\section*{How can one hydrogen permeation run give both diffusivity and solubility?}

I have a flat Pd--Ag plate, 1\,mm thick, with hydrogen on both sides. Before each run both faces see 100\,Pa until nothing flows. At $t=0$ I raise the upstream pressure to 10000\,Pa and keep the downstream side at 100\,Pa. I record the H$_2$ leaving the downstream face per unit area and add it up over time. The running total ends on a straight line, and I note its slope and the time at which the line, extended backwards, crosses zero.

The numbers are made up, for a model plate:

\begin{center}
\begin{tabular}{ccc}
temperature (K) & crossing time (s) & final H$_2$ flux (mmol\,m$^{-2}$\,s$^{-1}$)\\
\hline
600 & 300 & 0.30\\
700 & 170 & 0.34
\end{tabular}
\end{center}

The steady flux contains diffusivity times solubility. How do I pull the two apart, and why does the flux change so little between the two temperatures when the crossing time changes so much? In the end I want to size a thin foil of the same alloy that feeds hydrogen to a silicon epitaxy reactor.

\section*{Answer}

The steady slope gives the product, and the crossing time gives the diffusivity alone. The problems below build this up and then use your data.

The premises are: ideal gas; a dilute, ideal solution of H atoms in a homogeneous alloy; faces in equilibrium with the gas at all times $t>0$; a constant diffusivity $D$ at each temperature; and flow along the thickness coordinate $x$ only. The upstream face is $x=0$ and the downstream face is $x=L$. The concentration $c$ and the flux $J$ count moles of H \emph{atoms}, so the flux of H$_2$ molecules is $J/2$. Solution enthalpies are per mole of H atoms.

\subsection*{Problem 1: Why does the square root of pressure appear?}

Find the concentration just inside a face in contact with H$_2$ at pressure $p$.

\textbf{Solution.} The reaction is $\tfrac12\mathrm{H_2(gas)}\rightleftharpoons\mathrm{H(dissolved)}$, so equilibrium requires $\mu_{\mathrm H}=\tfrac12\mu_{\mathrm{H_2}}$. With reference values $c^\circ$ and $p^\circ$, the molar chemical potentials are
\begin{equation}
\mu_{\mathrm H}=h_{\mathrm H}-Ts_{\mathrm H}+RT\ln\frac{c}{c^\circ},\qquad
\mu_{\mathrm{H_2}}=h_g-Ts_g+RT\ln\frac{p}{p^\circ}.
\end{equation}
Define $\Delta H_s=h_{\mathrm H}-\tfrac12h_g$ and $\Delta S_s=s_{\mathrm H}-\tfrac12s_g$. Solving for $c$ gives Sieverts' law,
\begin{equation}
c=K_S\sqrt p,\qquad
K_S=\frac{c^\circ}{\sqrt{p^\circ}}\,e^{\Delta S_s/R}\,e^{-\Delta H_s/RT}.
\label{sieverts}
\end{equation}
The root comes from the factor $\tfrac12$: one molecule supplies two dissolved atoms.

\subsection*{Problem 2: What is the steady flux, and what is its activation energy?}

The faces are held at $p_1$ (upstream) and $p_2<p_1$ (downstream). Take $D=D_0e^{-E_D/RT}$, and treat $D_0$, $E_D$, $\Delta H_s$ and $\Delta S_s$ as independent of temperature.

\textbf{Solution.} In the steady state $J=-D\,dc/dx$ is the same at every depth, so the profile is linear. It runs from $c_1=K_S\sqrt{p_1}$ to $c_2=K_S\sqrt{p_2}$, and
\begin{equation}
J_s=\frac{D(c_1-c_2)}{L}=\frac{DK_S}{L}\left(\sqrt{p_1}-\sqrt{p_2}\right).
\label{steady}
\end{equation}
This is Richardson's law. The product $\Phi=DK_S$ is the permeability. At fixed pressures and thickness the activation energy of the flux is
\begin{equation}
E_P=-R\,\frac{d\ln\Phi}{d(1/T)}=E_D+\Delta H_s.
\label{energy}
\end{equation}
If dissolution releases heat, $\Delta H_s<0$ and $E_P$ is smaller than $E_D$: heating makes the atoms move faster but leaves fewer of them in the metal.

\subsection*{Problem 3: How does the downstream flux build up?}

At $t=0$ the plate is uniformly at $c_2$. From then on the upstream face is at $c_1$ and the downstream face stays at $c_2$. Find the flux out of $x=L$.

\textbf{Solution.} Use the scaled variables
\begin{equation}
u=\frac{c-c_2}{c_1-c_2},\qquad \xi=\frac xL,\qquad \tau=\frac{Dt}{L^2}.
\end{equation}
The diffusion equation becomes $\partial u/\partial\tau=\partial^2u/\partial\xi^2$, with $u=1$ at $\xi=0$, $u=0$ at $\xi=1$, and $u=0$ inside at the start. The steady solution is $1-\xi$. What must be subtracted from it vanishes at both faces and starts as $1-\xi$, so expand it in sines. The coefficients are
\begin{equation}
2\int_0^1(1-\xi)\sin(n\pi\xi)\,d\xi=\frac{2}{n\pi}.
\end{equation}
Each sine decays as $e^{-n^2\pi^2\tau}$, hence
\begin{equation}
u=1-\xi-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin(n\pi\xi)\,e^{-n^2\pi^2\tau}.
\end{equation}
The downstream flux is $J=-J_s\,\partial u/\partial\xi$ at $\xi=1$. Since $\cos n\pi=(-1)^n$,
\begin{equation}
\frac{J}{J_s}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}.
\label{transient}
\end{equation}
Solubility and pressures enter through $J_s$; the shape of the rise depends on $Dt/L^2$ alone.

\subsection*{Problem 4: Where does the straight line cross zero?}

Let $Q(t)$ be the total amount of H that has left the downstream face per unit area. Find its long-time form.

\textbf{Solution.} Integrating (\ref{transient}) term by term from $0$ to $t$ gives
\begin{equation}
Q=J_s\left[t+\frac{2L^2}{\pi^2D}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2\pi^2Dt/L^2}\right)\right].
\label{total}
\end{equation}
At long times the exponentials vanish. With $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$,
\begin{equation}
Q\to J_s\,(t-t_{\rm lag}),\qquad t_{\rm lag}=\frac{L^2}{6D}.
\label{lag}
\end{equation}
That is your crossing time. Counting molecules instead of atoms halves $Q$ and the slope together, so the crossing does not move.

The running total of H$_2$ per unit area, $Q/2$, is plotted against time from (\ref{total}) for your run at 600 K, with the crossing time 300 s and the final H$_2$ flux 0.30 mmol m$^{-2}$ s$^{-1}$ held fixed. It starts almost flat, then bends upwards and merges with the long-time line. Extended backwards, that line crosses zero at $t_{\rm lag}$, although some hydrogen has already come through by then.

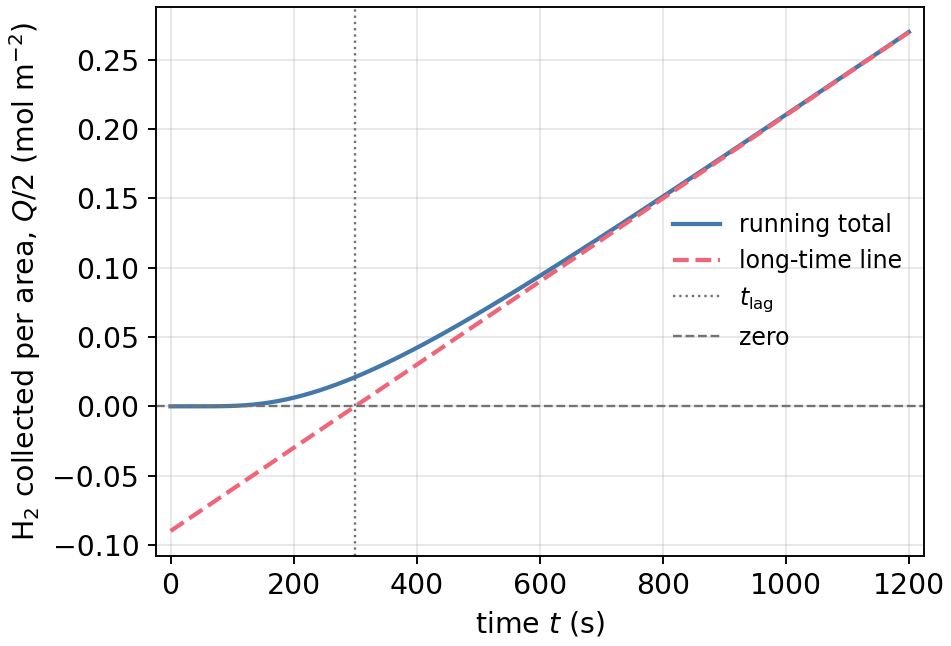

The line must be drawn late enough. A tangent to $Q$ at time $t$ crosses zero at $t-Q/J$. By (\ref{transient}) and (\ref{total}), a tangent at $3t_{\rm lag}$ crosses at 0.962\,$t_{\rm lag}$, and one at $6t_{\rm lag}$ crosses at 0.9994\,$t_{\rm lag}$.

\subsection*{Problem 5: Does it matter how the plate was prepared?}

Suppose the plate starts at a uniform concentration $c_0$ different from $c_2$. How does the crossing time change?

\textbf{Solution.} The diffusion equation is linear, so add to the previous solution the decay of a uniform excess $c_0-c_2$ with both faces held at zero excess. By symmetry half of this excess leaves through each face. The downstream side therefore gains $(c_0-c_2)L/2$ in $Q$, and the new crossing time is
\begin{equation}
t_0=\frac{L^2}{6D}-\frac{(c_0-c_2)L}{2J_s}
=\frac{L^2}{6D}\left[1-\frac{3(c_0-c_2)}{c_1-c_2}\right].
\end{equation}
Your waiting period makes $c_0=c_2$, so (\ref{lag}) holds even though $p_2$ is not zero. Had you started from an empty plate, $c_0=0$, with your two pressures, the crossing time would have been 1.33 times as long. Putting it into (\ref{lag}) would then have given 0.750 times the true $D$.

\subsection*{Problem 6: What is the flux at the time lag?}

Evaluate $J/J_s$ at $t=t_{\rm lag}$, starting from $c_0=c_2$.

\textbf{Solution.} There $Dt/L^2=\tfrac16$, so
\begin{equation}
\frac{J(t_{\rm lag})}{J_s}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2/6}.
\end{equation}
The sum gives 0.617. As a check, Poisson summation turns (\ref{transient}) into
\begin{equation}
\frac{J}{J_s}=\frac{2}{\sqrt{\pi\tau}}\sum_{m=0}^{\infty}e^{-(2m+1)^2/4\tau},
\end{equation}
whose first term at $\tau=\tfrac16$ is $2\sqrt{6/\pi}\,e^{-3/2}$, or 0.617.

The ratio contains neither $D$ nor $L$ nor the pressures, so it tests the premises on your own record. At 600\,K the H$_2$ flux at $t=$ 300\,s should be 0.185\,mmol\,m$^{-2}$\,s$^{-1}$. 

\subsection*{Problem 7: How do the two readings separate $D$ and $K_S$?}

Express $D$ and $K_S$ through $t_{\rm lag}$ and the measured steady flux $j=J_s/2$ of H$_2$ molecules. Then evaluate your two runs.

\textbf{Solution.} Equation (\ref{lag}) gives $D$. Inserting it in (\ref{steady}) gives $K_S$:
\begin{equation}
D=\frac{L^2}{6t_{\rm lag}},\qquad
K_S=\frac{12\,j\,t_{\rm lag}}{L\left(\sqrt{p_1}-\sqrt{p_2}\right)}.
\label{separate}
\end{equation}
The 12 is the 6 of the time lag times the 2 atoms per molecule. For your model plate this gives:

\begin{center}
\begin{tabular}{cccc}
$T$ & $D$ & $K_S$ & $\Phi=DK_S$\\
(K) & ($\mu$m$^2$\,s$^{-1}$) & (mol\,m$^{-3}$\,Pa$^{-1/2}$) & (nmol\,m$^{-1}$\,s$^{-1}$\,Pa$^{-1/2}$)\\
\hline
600 & 556 & 12.0 & 6.67\\
700 & 980 & 7.71 & 7.56
\end{tabular}
\end{center}

One run is enough for $D$ and $K_S$ at its temperature. Two runs also give the energies. Write $T_a$ and $T_b$ for the lower and higher temperature. Then
\begin{equation}
E_D=\frac{R\ln(D_b/D_a)}{1/T_a-1/T_b},\qquad
\Delta H_s=\frac{R\ln(K_{S,b}/K_{S,a})}{1/T_a-1/T_b}.
\end{equation}
The results are $E_D=$ 19.8\,kJ\,mol$^{-1}$ and $\Delta H_s=$ −15.5\,kJ\,mol$^{-1}$. By (\ref{energy}) their sum is $E_P=$ 4.37\,kJ\,mol$^{-1}$.

This answers your second question. The crossing time follows $E_D$ alone. In the flux, the loss of solubility on heating cancels most of the gain in diffusivity.

\subsection*{Problem 8: How large must the Pd--Ag foil for the reactor be?}

A foil of the same model alloy, 50\,$\mu$m thick, runs at 650\,K. The feed side is pure H$_2$ at 90000\,Pa, and the reactor side is at 10000\,Pa. The reactor needs 2\,mmol\,s$^{-1}$ of H$_2$. Find the area, and the time lag after a step in feed pressure from a uniform start at the reactor-side concentration. Assume that the premises still hold at these pressures.

\textbf{Solution.} Carry both coefficients from $T_a$ to the working temperature $T$:
\begin{equation}
D=D_a\exp\!\left[\frac{E_D}{R}\left(\frac1{T_a}-\frac1T\right)\right],\qquad
K_S=K_{S,a}\exp\!\left[\frac{\Delta H_s}{R}\left(\frac1{T_a}-\frac1T\right)\right].
\end{equation}
This gives $D=$ 754\,$\mu$m$^2$\,s$^{-1}$ and $K_S=$ 9.45\,mol\,m$^{-3}$\,Pa$^{-1/2}$. The molecular flux is half of (\ref{steady}),
\begin{equation}
j=\frac{DK_S}{2L}\left(\sqrt{p_1}-\sqrt{p_2}\right),
\end{equation}
which comes to 14.3\,mmol\,m$^{-2}$\,s$^{-1}$. Dividing the required flow by this flux gives an area of 0.140\,m$^2$.

The time lag $L^2/(6D)$ is 0.552\,s. Thickness enters it squared but enters the flux as $1/L$: halving the foil thickness doubles the flux and cuts the lag to a quarter.